\section*{Fixed-population reconfiguration with global weights}

\subsection*{1. Premises}

We seek the lowest eigenvalue $E_0$ of a lattice Hamiltonian from a fixed number $M$ of random walkers. Three premises are used throughout.

\begin{enumerate}
\item The configurations $x$ form a finite set. The Hamiltonian $H$ is real and symmetric, $H_{xy}\le 0$ for $x\ne y$, and the nonzero off-diagonal elements connect all configurations. By the Perron--Frobenius theorem its orthonormal eigenvectors $\Psi_\nu$ can be chosen with $\Psi_0>0$, and the gap $\Delta=E_1-E_0$ is positive.
\item The trial function $\psi$ is positive, with $\sum_x\psi(x)^2=1$.
\item In one cycle the walkers move independently for an imaginary time $\tau>0$ and are then replaced by $M$ independent draws from the weighted population.
\end{enumerate}

Time has the unit of inverse energy. Angle brackets denote expectations, with a vertical bar before any condition. For a distribution $\sigma$ and a function $f$ we write $\sigma(f)=\sum_x\sigma(x)f(x)$. A dot denotes the ordinary scalar product, and a function inside an operator product acts by multiplication.

\subsection*{2. One weighted walker}

Define the local energy and the non-negative jump rates by
\begin{equation}
E_L(x)=\frac{(H\psi)(x)}{\psi(x)},\qquad
r(x\to y)=-H_{xy}\frac{\psi(y)}{\psi(x)}\quad(y\ne x).
\end{equation}
A walker jumping in continuous time with these rates has the generator $(Lf)(x)=\sum_{y\ne x}r(x\to y)[f(y)-f(x)]$. Inserting $f(y)=f(x)+[f(y)-f(x)]$ into $\sum_yH_{xy}\psi(y)f(y)/\psi(x)$ gives
\begin{equation}\label{eq:gen}
\psi^{-1}H\psi=E_L-L .
\end{equation}

\paragraph{Predict.} The jumps supply $L$. What weight must the walker collect to supply the rest of $H$?

\paragraph{Answer.} With a constant reference energy $E_r$, give the path $x(t)$ the weight
\begin{equation}
w=\exp\Big(-\int_0^\tau[E_L(x(t))-E_r]\,dt\Big),
\end{equation}
and define $(Tf)(x)=\langle w f(y)\mid x\rangle$, where the path starts at $x$ and ends at $y$. During a first short interval $dt$ the jumps contribute $L\,dt$ and the weight contributes $-(E_L-E_r)\,dt$. Hence $dT/d\tau=(L-E_L+E_r)T$, with $T=1$ at $\tau=0$. By \eqref{eq:gen} the solution is
\begin{equation}\label{eq:T}
T=\psi^{-1}e^{-\tau(H-E_r)}\psi .
\end{equation}
This holds for any $\tau$, so the propagation has no time-step error.

\subsection*{3. One reconfiguration}

After propagation the walkers sit at $y_1,\dots,y_M$ with weights $w_1,\dots,w_M$, whose mean is $\bar w=M^{-1}\sum_jw_j$. Each new walker $x_i$ chooses the parent $y_j$ with probability $w_j/(M\bar w)$.

\paragraph{Predict.} Which common weight must the new walkers receive to preserve the expectation of $\sum_jw_j\delta(x,y_j)$, where $\delta$ is the Kronecker symbol?

\paragraph{Answer.} The weight is $\bar w$. Given the old positions and weights, $\bar w$ is a fixed number and the $M$ draws have the same distribution, so
\begin{equation}\label{eq:resample}
\Big\langle\sum_i\bar w\,\delta(x,x_i)\,\Big|\,y,w\Big\rangle
=M\bar w\sum_j\frac{w_j}{M\bar w}\,\delta(x,y_j)
=\sum_jw_j\,\delta(x,y_j).
\end{equation}
The factor $\bar w$ cancels the random denominator of the selection probability.

\subsection*{4. Many cycles}

Let $\eta_n(f)=M^{-1}\sum_if(x_i)$ be the population average after reconfiguration $n$. Each cycle starts with unit individual weights, and its mean weight $\bar w_n$ is stored separately. Let $\mathcal H_n$ denote the history up to the end of cycle $n$. Multiply \eqref{eq:resample} by $f(x)/M$, sum over $x$, and average over the paths using the definition of $T$:
\begin{equation}\label{eq:one}
\langle\bar w_n\,\eta_n(f)\mid\mathcal H_{n-1}\rangle=\eta_{n-1}(Tf).
\end{equation}

\paragraph{Predict.} What must multiply $\eta_n(f)$ to produce $T^p$ instead of $T$?

\paragraph{Answer.} It is the global weight
\begin{equation}
W_{n,p}=\bar w_n\bar w_{n-1}\cdots\bar w_{n-p+1},\qquad W_{n,0}=1 .
\end{equation}
In $W_{n,p}=\bar w_nW_{n-1,p-1}$ the second factor is fixed by $\mathcal H_{n-1}$. Averaging over the last cycle with \eqref{eq:one} therefore turns $W_{n,p}\,\eta_n(f)$ into $W_{n-1,p-1}\,\eta_{n-1}(Tf)$. Repeating this step $p$ times gives
\begin{equation}\label{eq:many}
\langle W_{n,p}\,\eta_n(f)\mid\mathcal H_{n-p}\rangle=\eta_{n-p}(T^pf).
\end{equation}
The globally weighted population is thus an unbiased representation of $p$ applications of the propagator, for every $M\ge1$.

The positions after successive reconfigurations form a finite Markov chain. All its transition probabilities are positive, because the walkers can reach any end points in time $\tau$ and each draw can return the walker of the same index. The chain therefore has a unique stationary distribution, symmetric in the walkers. Call its one-walker distribution $\rho$, so that $\langle\eta_n(f)\rangle=\rho(f)$ in the stationary state. By the ergodic theorem and \eqref{eq:many}, a long run gives
\begin{equation}\label{eq:est}
\frac{\sum_nW_{n,p}\,\eta_n(E_L)}{\sum_nW_{n,p}}
\longrightarrow
\frac{\rho(T^pE_L)}{\rho(T^p1)}\equiv E_0+B_p .
\end{equation}
This defines the population bias $B_p$. The constant $E_r$ cancels in the ratio, and $p=0$ means that the global weights are omitted.

\paragraph{Predict.} The distribution $\rho$ is still unknown. Is it needed to find the limit of $B_p$ at large $p$?

\paragraph{Answer.} Its positivity suffices. Put $\chi=\rho/\psi$ and use \eqref{eq:T} with $\psi E_L=H\psi$. The ratio in \eqref{eq:est} becomes $(\chi\cdot e^{-p\tau H}H\psi)/(\chi\cdot e^{-p\tau H}\psi)$. Expanding in eigenvectors, with $\alpha_\nu=(\chi\cdot\Psi_\nu)(\Psi_\nu\cdot\psi)$, gives
\begin{equation}\label{eq:decay}
B_p=\frac{\sum_{\nu\ge1}\alpha_\nu(E_\nu-E_0)\,e^{-p\tau(E_\nu-E_0)}}
{\alpha_0+\sum_{\nu\ge1}\alpha_\nu\,e^{-p\tau(E_\nu-E_0)}} .
\end{equation}
Since $\chi$, $\psi$ and $\Psi_0$ are positive, $\alpha_0>0$. Hence $B_p=O(e^{-p\tau\Delta})$: at any fixed $M$ the bias vanishes as $p\to\infty$.

\subsection*{5. The size of the bias}

Let $\mu=\psi^2$, $E_V=\mu(E_L)$ and $v=E_L-E_V$, and choose $E_r=E_V$. We expand in $v$ at fixed jump rates. That is, we replace $v$ by $\epsilon v$, which changes the diagonal of $H$, and write $O(v^n)$ for terms of order $\epsilon^n$ at fixed system, $M$ and $\tau$. The expansion exists because the transition probabilities of the finite chain, its unique stationary distribution and the nondegenerate ground state are analytic in $\epsilon$.

The product $\mu(x)r(x\to y)=-\psi(x)H_{xy}\psi(y)$ is symmetric in $x$ and $y$. Therefore $L$ has eigenfunctions $\phi_k$ that are orthonormal with weight $\mu$, and $L\phi_k=-\gamma_k\phi_k$. Here $\phi_0=1$ and $\gamma_0=0$, while connectedness makes the other $\gamma_k$ positive. Since $\mu(v)=0$, we can write $v=\sum_{k\ge1}c_k\phi_k$. For a single unweighted walker distributed as $\mu$, the local-energy autocovariance and its integral are
\begin{equation}\label{eq:I}
C(t)=\langle v(x(0))\,v(x(t))\rangle=\sum_{k\ge1}c_k^2e^{-\gamma_kt},\qquad
I=\int_0^\infty C(t)\,dt=\sum_{k\ge1}\frac{c_k^2}{\gamma_k}.
\end{equation}

\subsubsection*{The target distribution}

Let $\pi=\psi\Psi_0/(\psi\cdot\Psi_0)$. Equation \eqref{eq:gen} and $H\Psi_0=E_0\Psi_0$ give $\pi\big((L-E_L+E_0)f\big)=0$ for every $f$. The choice $f=1$ yields $E_0=\pi(E_L)=E_V+\pi(v)$. At $v=0$ we have $\pi=\mu$, so $\pi(v)=O(v^2)$. The choice $f=\phi_k$ then yields $-\gamma_k\pi(\phi_k)=\mu(v\phi_k)+O(v^2)$, and so
\begin{equation}\label{eq:pi}
\pi(\phi_k)=-\frac{c_k}{\gamma_k}+O(v^2),\qquad E_0=E_V-I+O(v^3).
\end{equation}

\subsubsection*{The sampled distribution}

\paragraph{Predict.} Selection depends on $w_i/\bar w$. What fraction of a walker's own weight fluctuation survives the division by $\bar w$?

\paragraph{Answer.} The fraction is $1-1/M$, because the walker itself contributes to $\bar w$. With $A_i=\int_0^\tau v(x_i(t))\,dt$ we have $w_i=e^{-A_i}$ and
\begin{equation}
\frac{w_1}{\bar w}=1-\frac1M\sum_{j\ne1}(A_1-A_j)+O(v^2).
\end{equation}
Stationarity and the symmetry among walkers require $\rho(\phi_k)=\langle(w_1/\bar w)\,\phi_k(y_1)\rangle$. Unweighted propagation multiplies the mean of $\phi_k$ by $q_k=e^{-\gamma_k\tau}$, so
\begin{equation}\label{eq:stat}
\rho(\phi_k)=q_k\,\rho(\phi_k)-\Big(1-\frac1M\Big)
\big[\langle A_1\phi_k(y_1)\rangle-\langle A_2\phi_k(y_1)\rangle\big]+O(v^2).
\end{equation}
Both averages already contain one factor $v$. They can therefore be evaluated in the process with $v=0$, where parents are chosen uniformly and each walker is distributed as $\mu$. The first is
\begin{equation}
\langle A_1\phi_k(y_1)\rangle=\int_0^\tau c_k\,e^{-\gamma_k(\tau-t)}\,dt=\frac{c_k}{\gamma_k}(1-q_k).
\end{equation}

\paragraph{Predict.} Walkers 1 and 2 move independently. Does the second average vanish?

\paragraph{Answer.} It does not, because their starting points can share a parent. Let $K_{kl}=\langle\phi_k(x_1)\phi_l(x_2)\rangle$ just after reconfiguration, with $k,l\ge1$. With probability $1/M$ the parents coincide, and orthonormality gives $\delta_{kl}$. Otherwise the parents are two different walkers that moved independently during the preceding cycle. Thus
\begin{equation}
K_{kl}=\frac{\delta_{kl}}M+\Big(1-\frac1M\Big)q_kq_lK_{kl},
\qquad\text{so}\qquad
K_{kl}=\frac{\delta_{kl}}{M-(M-1)q_k^2}.
\end{equation}
Propagating the two walkers from these starting points gives
\begin{equation}
\langle A_2\phi_k(y_1)\rangle=q_k\sum_{l\ge1}\frac{c_l}{\gamma_l}(1-q_l)K_{kl}
=\frac{c_k}{\gamma_k}(1-q_k)\,q_kK_{kk}.
\end{equation}
Insert both averages in \eqref{eq:stat} and divide by $1-q_k$:
\begin{equation}
\rho(\phi_k)=-\frac{c_k}{\gamma_k}\Big(1-\frac1M\Big)(1-q_kK_{kk})+O(v^2).
\end{equation}
Subtracting \eqref{eq:pi} leaves
\begin{equation}\label{eq:F}
(\rho-\pi)(\phi_k)=\frac{c_k}{\gamma_k}F_M(q_k)+O(v^2),\qquad
F_M(q)=\frac1M\Big[1+\frac{(M-1)q}{M-(M-1)q^2}\Big].
\end{equation}

\subsubsection*{The energy}

Put $u=E_L-E_0$, so that \eqref{eq:est} reads $B_p=\rho(T^pu)/\rho(T^p1)$. By \eqref{eq:T}, $\pi(T^pu)$ is proportional to $\pi(u)=0$, so the numerator equals $(\rho-\pi)(T^pu)$. Since $\rho-\pi$ is of first order, it suffices to use $T^pu=\sum_kc_kq_k^p\phi_k+O(v^2)$ and $\rho(T^p1)=1+O(v)$. The result is
\begin{equation}\label{eq:bias}
B_p=B_p^{(2)}+O(v^3),\qquad
B_p^{(2)}=\sum_{k\ge1}\frac{c_k^2}{\gamma_k}\,q_k^{\,p}\,F_M(q_k).
\end{equation}
Each additional factor $\bar w$ in the global weight multiplies the contribution of mode $k$ by $q_k$.

\paragraph{Predict.} Without global weights, is the second-order bias equal to $I/M$?

\paragraph{Answer.} That value is a lower bound. Because $M-(M-1)q^2=1+(M-1)(1-q^2)$, the fraction inside the bracket of \eqref{eq:F} lies between $0$ and $q/(1-q^2)$. This last expression increases with $q$ and equals $1/(2\sinh\gamma\tau)$ at $q=e^{-\gamma\tau}$. If $\gamma_*$ is the smallest rate with $c_k\ne0$, then
\begin{equation}\label{eq:bounds}
\frac IM\le B_0^{(2)}\le\frac IM\Big[1+\frac1{2\sinh\gamma_*\tau}\Big].
\end{equation}
At fixed $\tau$ the second-order bias is therefore of order $I/M$, and it approaches $I/M$ for $\gamma_*\tau\gg1$. For $\tau\to0$ at fixed $M$, however, $K_{kk}\to1$ and $F_M\to1$. Then $B_0^{(2)}\to I$, which is the value for a single walker.

\subsection*{6. Dependence on system size}

Take $N$ identical uncoupled units and a product of identical trial functions.

\paragraph{Predict.} Which quantities in \eqref{eq:bias} change with $N$?

\paragraph{Answer.} The number of terms changes, while the individual terms do not. Both $L$ and $v$ are sums over units. An eigenfunction of one unit is an eigenfunction of the total $L$ with the same rate and the same coefficient $c_k$. Nonconstant eigenfunctions of different units are orthogonal, because $\mu$ factorises and each has zero mean. Every term therefore occurs $N$ times, so $I=NI_1$, where $I_1$ is the integral for one unit, and $\gamma_*$ is unchanged. By \eqref{eq:bounds}, $B_0^{(2)}$ lies between $NI_1/M$ and a multiple of it that is independent of $N$ and $M$. At fixed $\tau$ the second-order bias grows as $N/M$.

\subsection*{7. Illustration: a lattice model of a water molecule}

Model the two O--H stretches of a water molecule as $N=2$ uncoupled harmonic coordinates, with an assumed quantum $\hbar\omega=$ 0.45 eV and an assumed reduced mass $m=$ 1 amu. All results below belong to this model. Each coordinate takes the values $ja$ with $j=-8,\dots,8$, and the wave function vanishes beyond the ends. We choose the spacing $a=\frac12\sqrt{\hbar/m\omega}$, which is 0.0482 \AA. The three-point Laplacian and a Gaussian trial function give, for one coordinate,
\begin{equation}
H_{jj}=\hbar\omega\Big(4+\frac{j^2}8\Big),\qquad
H_{j,j\pm1}=-2\hbar\omega,\qquad
\psi_j\propto e^{-\kappa j^2/8},
\end{equation}
with an assumed $\kappa=$ 0.95. These satisfy premises 1 and 2.

By \eqref{eq:gen}, the symmetric matrix $H-E_L=-\psi L\psi^{-1}$ has eigenvalues $\gamma_k$ and eigenvectors $\psi\phi_k$, which determine the sums \eqref{eq:I} and \eqref{eq:bias}. For the molecule, $E_0=$ 0.4429 eV, $\gamma_*=$ 0.802 eV and $I=$ 1.61 meV. A single walker has $\rho=\mu$, so its bias to all orders is $B_0=E_V-E_0=$ 1.52 meV, of which $I$ is the second-order term.

With a reconfiguration interval $\tau=$ 0.5 eV$^{-1}$, equation \eqref{eq:bias} gives the following values in meV.

\begin{center}
\begin{tabular}{rcccc}
\hline
$M$ & $I/M$ & $B_0^{(2)}$ & $B_4^{(2)}$ & $B_8^{(2)}$\\
\hline
5 & 0.3222 & 0.5904 & 0.1182 & 0.0237\\
20 & 0.0805 & 0.1695 & 0.0339 & 0.0068\\
80 & 0.0201 & 0.0439 & 0.0088 & 0.0018\\
\hline
\end{tabular}
\end{center}

The ratios $MB_0^{(2)}/I$ in the three rows are 1.83, 2.10 and 2.18. Each lies between 1 and the upper limit 2.21 set by \eqref{eq:bounds}. At $M=$ 20, carrying the last eight mean weights lowers the second-order bias from 0.1695 meV to 0.0068 meV, a factor of 24.8 at unchanged population.

The plot below shows the molecule's second-order bias without global weights, $B_0^{(2)}$, against the reconfiguration interval $\tau$ for $M=$ 5, 20 and 80. For $\gamma_*\tau\gg1$ each curve levels off at its lower bound $I/M$, whereas for $\tau\to0$ all three rise to the single-walker value $I=$ 1.61 meV. Reconfiguring more often at fixed $M$ therefore increases this bias, and at very short intervals the advantage of a larger population is lost.

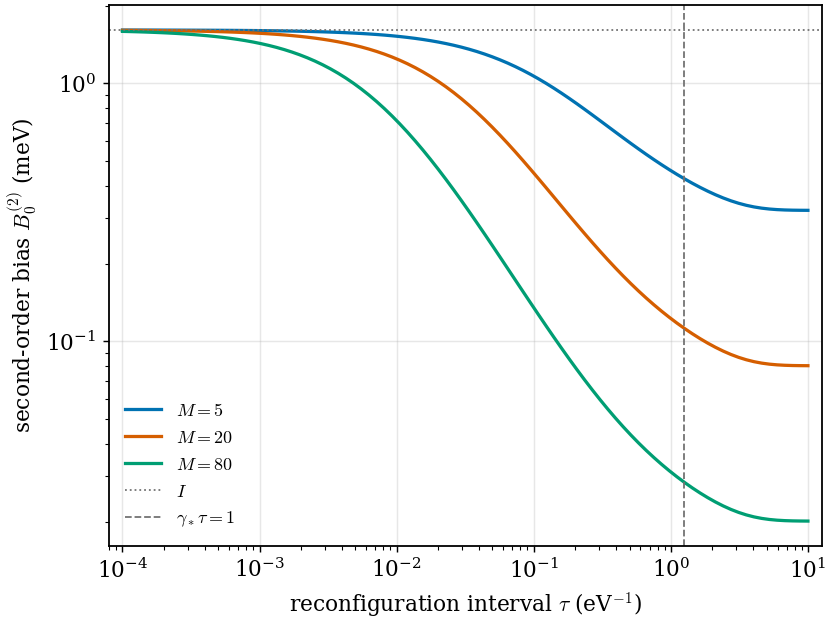

